Appendix: Effective-medium modulus of a bond-diluted network

Conventions

A Bravais lattice in d dimensions has N nodes in a cell with periodic boundaries. Each node is joined to z nearest neighbours by springs, so the full lattice has B = zN/2 bonds. The springs are unstretched at rest, and displacements are treated to first order. For a bond b from node i to node j, with unit vector n from i to j, the elongation is e_b = n·(u_j − u_i), and the energy is

U = ½ Σ_b k_b e_b².

The force is central: a displacement difference perpendicular to n costs no energy. A mean strain ε is imposed on the cell; on top of it the nodes may take periodic displacements.

Four premises hold throughout.
(i) The symmetries of the cell map every bond of the full lattice onto every other.
(ii) The periodic displacements that cost no energy in the full lattice are the d uniform translations and no others.
(iii) z > 2d.
(iv) In the diluted lattice each bond is present with probability p, independently of the rest. Present bonds have spring constant k, and missing bonds have spring constant 0.

C stands for any elastic constant of the diluted lattice and C₀ for the same constant at p = 1. The symbol p* denotes 2d/z.

Problem 1. From spring constant to modulus

All bonds have the same spring constant k and length ℓ, and v is the volume per node (the area per node if d = 2). Find the elastic constants, and show how they depend on k.

Solution. Let the nodes first follow the mean strain. A bond of direction n then has elongation

e = ℓ n·ε·n.

Each node has neighbours in the directions n and −n. Their bonds have equal elongations and pull with opposite forces, so every node is in equilibrium. Since U is a sum of squares, this equilibrium is the minimum of the energy at the given mean strain.

Each bond is shared by two nodes. The energy per volume is therefore

U/(Nv) = (1/v) · ½ · Σ_n ½ k ℓ² (n·ε·n)²,

with the sum over the z neighbour directions. Comparison with ½ C_αβγδ ε_αβ ε_γδ gives

C_αβγδ = (k ℓ²/2v) Σ_n n_α n_β n_γ n_δ.

Every elastic constant is proportional to k. If a uniform lattice with spring constant k_m stands in for the diluted one, then C/C₀ = k_m/k for every component that is not zero by symmetry. The task is reduced to finding k_m.

Problem 2. The compliance seen by one bond

All bonds have spring constant k_m, and the mean strain is zero. Two opposite forces of size f pull the end nodes of one bond apart along its direction. Show that the bond lengthens by a f/k_m, with a = (2d/z)(1 − 1/N).

Solution. Collect the dN displacement components in a column u, and write e_b = w_bᵀu, which defines a column w_b for each bond. The energy is ½ uᵀKu with the stiffness matrix

K = k_m Σ_b w_b w_bᵀ.

The pair of forces does the work f e_b, so as a column it is f w_b, and equilibrium requires Ku = f w_b. A uniform translation leaves every elongation at zero, hence w_b is orthogonal to all translations. By premise (ii), K can be inverted on the space orthogonal to them. Call this inverse K⁺, with K⁺ = 0 on the translations. The elongation of the loaded bond is

e_b = f g, g = w_bᵀ K⁺ w_b.

By premise (i), g is the same for all B bonds. Summing over them gives

B g = Σ_b w_bᵀ K⁺ w_b = tr(K⁺ Σ_b w_b w_bᵀ) = tr(K⁺K)/k_m.

K⁺K is the projector onto the space orthogonal to the translations, and its trace is the dimension of that space, dN − d. With B = zN/2,

k_m g = d(N − 1)/(zN/2) = (2d/z)(1 − 1/N) = a.

For N → ∞ at fixed d and z, a tends to p* = 2d/z. By premise (iii), a < 1. The loaded bond and the network around it act as two springs in parallel with total stiffness k_m/a. The bond itself supplies k_m, so the surrounding network supplies k_m/a − k_m.

Problem 3. One foreign bond in a uniform lattice

The uniform lattice of Problem 2 is now under a fixed mean strain that gives a certain bond the elongation e. That bond is replaced by one with spring constant k′ ≥ 0. Find its additional elongation δ.

Solution. The new bond has elongation e + δ and tension k′(e + δ). Split the tension as

k′(e + δ) = k_m(e + δ) − (k_m − k′)(e + δ).

The first term is the tension of an ordinary bond of the lattice. The second is a missing part of the tension, which acts on the end nodes like a pair of forces pulling them apart, of size

f = (k_m − k′)(e + δ).

The original strained lattice was in equilibrium, so f alone causes the additional displacements. Problem 2 gives δ = a f/k_m, that is,

(k_m/a) δ = (k_m − k′)(e + δ).

Solving for δ,

δ = e (k_m − k′)/(k_m/a − k_m + k′).

The denominator is positive because a < 1. For e > 0, a softer bond (k′ < k_m) gives δ > 0, and a stiffer one gives δ < 0.

Problem 4. The self-consistent medium

Effective-medium theory chooses k_m > 0 by the following closure: a bond of the uniform medium is replaced by a bond drawn from the diluted lattice, and the mean of δ over the draw must vanish. Find k_m for N → ∞.

Solution. The draw gives k′ = k with probability p and k′ = 0 with probability 1 − p. With a = p*, and after division by e ≠ 0, the closure reads

p (k_m − k)/(k_m/p* − k_m + k) + (1 − p) k_m/(k_m/p* − k_m) = 0.

The elongation e has dropped out, so one value of k_m serves all bond directions and all mean strains. Put x = k_m/k and s = 1/p* − 1, which is positive. Then

p (x − 1)/(s x + 1) + (1 − p)/s = 0.

Multiplication by s(s x + 1) gives

p s x − p s + (1 − p) s x + (1 − p) = 0.

The terms in x add up to s x, so

s x = p s − (1 − p) = p(1 + s) − 1 = p/p* − 1.

Division by s = (1 − p*)/p* and the proportionality of Problem 1 yield

C/C₀ = k_m/k = (p − p*)/(1 − p*), p* = 2d/z, for p > p*.

For p ≤ p* the closure has no positive solution. As p falls to p* from above, the modulus goes to zero linearly.

The threshold has a direct reading. At p = p* the mean number of present bonds is p* zN/2 = dN, which equals the number of displacement components. The modulus of the effective medium vanishes where the mean number of constraints equals the number of degrees of freedom.

Problem 5. A check without the closure

One bond is removed from the full lattice with spring constant k, at fixed mean strain. Find the loss of energy, average it over the choice of the bond, and compare the result with Problem 4.

Solution. Let the spring constant k′ of the chosen bond fall from k to 0. The energy is at its minimum with respect to the displacements, so their change contributes nothing to first order, and

dU/dk′ = ½ (e + δ)².

Problem 3 with k_m = k gives

e + δ = e (k/a)/(k/a − k + k′) = e k/[k(1 − a) + a k′].

The energy lost is

ΔU = ∫₀ᵏ ½ e² k²/[k(1 − a) + a k′]² dk′
= (e² k²/2a) · {1/[k(1 − a)] − 1/k}
= ½ k e²/(1 − a).

The bond's own energy was ½ k e². The loss is larger by the factor 1/(1 − a), because the surrounding network relaxes once the bond is gone.

The full lattice has the energy U₀ = ½ k Σ_b e_b². The average of ΔU over the B possible choices is therefore U₀/[B(1 − a)], and the mean energy after the removal is

U/U₀ = 1 − (1/B)/(1 − a).

This holds for every mean strain with U₀ > 0. A fraction 1/B of the bonds is missing, so p = 1 − 1/B, for which the formula of Problem 4 gives

C/C₀ = 1 − (1/B)/(1 − p*).

The ratio of the two losses is (1 − p*)/(1 − a), which tends to 1 for N → ∞. The effective-medium line thus has the slope at p = 1 that follows from the removal of a single bond, and this slope was obtained here without the closure.

Problem 6. The full triangular sheet

A sheet of boron nitride is represented by a model: each node stands for one BN unit, the nodes form a plane triangular lattice, and central springs join each node to its z = 6 nearest neighbours. The spring constant is an assumed parameter, k = 250 N/m. Show that the premises on the full lattice hold, and find the elastic constants of the undiluted sheet. Moduli of a sheet are forces per width, in N/m.

Solution. Here d = 2, so z = 6 > 2d = 4. Take a cell with edges L𝐚₁ and L𝐚₂, where L ≥ 3 and 𝐚₁, 𝐚₂ are lattice vectors of length ℓ at 60°. The third bond vector is 𝐚₃ = 𝐚₂ − 𝐚₁. Translations and rotations by 60° map the cell's lattice onto itself and carry any bond into any other, which is premise (i).

For premise (ii), consider a displacement wave with amplitude A and wavevector q. Its elongation in bond direction i is proportional to [exp(iq·𝐚_i) − 1] n_i·A, where the i in the exponent's prefactor is the imaginary unit. If two of the three phase factors equal 1, so does the third, and the wave is a uniform translation. For any other wave at least two phase factors differ from 1. Zero energy then requires n_i·A = 0 for two directions that are not parallel, hence A = 0.

The area per node is v = (√3/2)ℓ². The three bond directions lie at 0°, 60° and 120° to the x axis, and over these three

Σ n_x⁴ = 1 + 1/16 + 1/16 = 9/8,
Σ n_x² n_y² = 3/16 + 3/16 = 3/8.

The sum over six neighbours in Problem 1 is twice the sum over three directions, so

C₁₁ = (2k/√3)(9/8) = (3√3/4) k,
C₁₂ = C₆₆ = (2k/√3)(3/8) = (√3/4) k.

Under tension along x with free edges along y, the transverse stress vanishes: C₁₂ε_x + C₁₁ε_y = 0. This gives ε_y = −ε_x/3, a Poisson ratio of 1/3. The stretching modulus is

Y₀ = C₁₁ − C₁₂²/C₁₁ = (2/√3) k.

With the assumed k, the model sheet has Y₀ = 289 N/m and a shear modulus C₆₆ = 108 N/m.

Problem 7. The diluted sheet

Bonds are now missing at random from the model sheet of Problem 6. Within effective-medium theory, find (a) the modulus as a function of p, with values for p = 0.95, 0.90 and 0.80; (b) the fraction of missing bonds that halves every modulus; (c) the strain at p = 0.90 under a tension of 1 N/m along x with free edges along y.

Solution. (a) The threshold is p* = 2·2/6 = 2/3, and Problem 4 gives

C/C₀ = (p − 2/3)/(1 − 2/3) = 3p − 2 = 1 − 3(1 − p), for p > 2/3.

Each missing percent of the bonds takes three percent of C₀ from the modulus. The stretching modulus Y and the shear modulus C₆₆ scale by the same factor:

p = 0.95: C/C₀ = 0.85, Y = 245 N/m, C₆₆ = 92.0 N/m
p = 0.90: C/C₀ = 0.70, Y = 202 N/m, C₆₆ = 75.8 N/m
p = 0.80: C/C₀ = 0.40, Y = 115 N/m, C₆₆ = 43.3 N/m

The ratios C/C₀ follow from z, d and p alone. The values in N/m also rest on the assumed k and belong to the model.

(b) Setting 3p − 2 = 1/2 gives p = 5/6. One bond in six is missing when the moduli have fallen to half.

The plot below shows C/C₀ against p for the triangular sheet (z = 6, d = 2), together with the line C/C₀ = p that would hold if the nodes simply followed the mean strain without relaxing. The effective-medium line falls three times as steeply and reaches one half at p = 5/6, where the unrelaxed sheet would still keep 5/6 of its modulus.

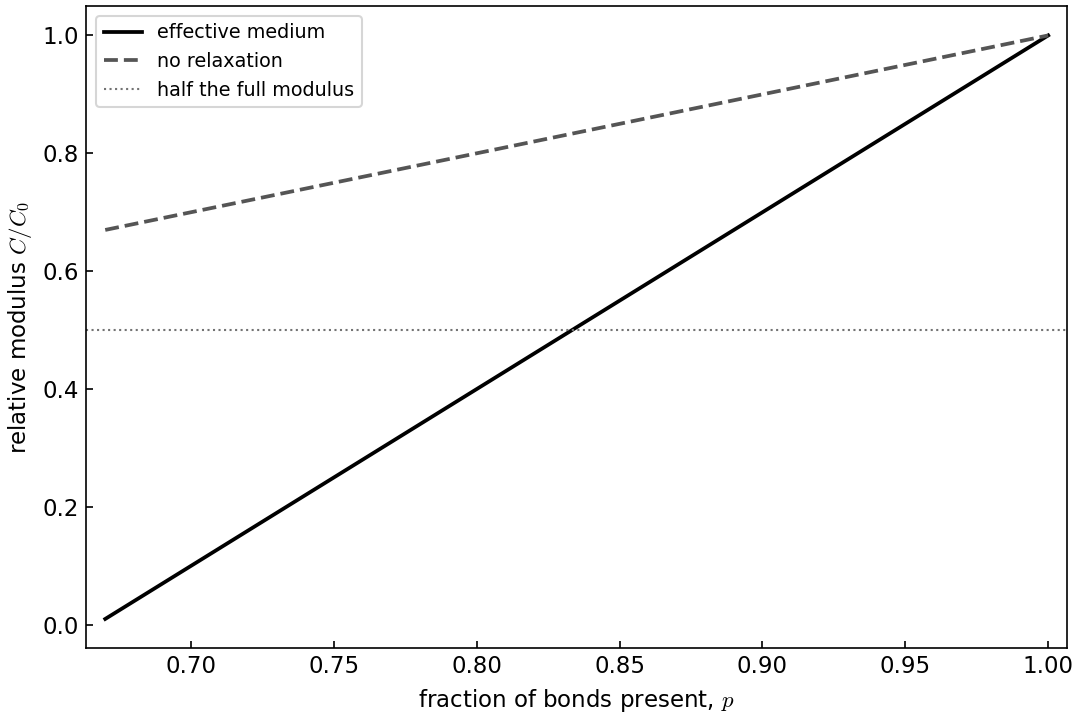

(c) The strain along x is the tension divided by Y. At p = 0.90 it is 0.495 percent, against 0.346 percent in the full sheet. C₁₁ and C₁₂ shrink by the same factor, so the Poisson ratio remains 1/3, and the diluted sheet contracts along y by 0.165 percent.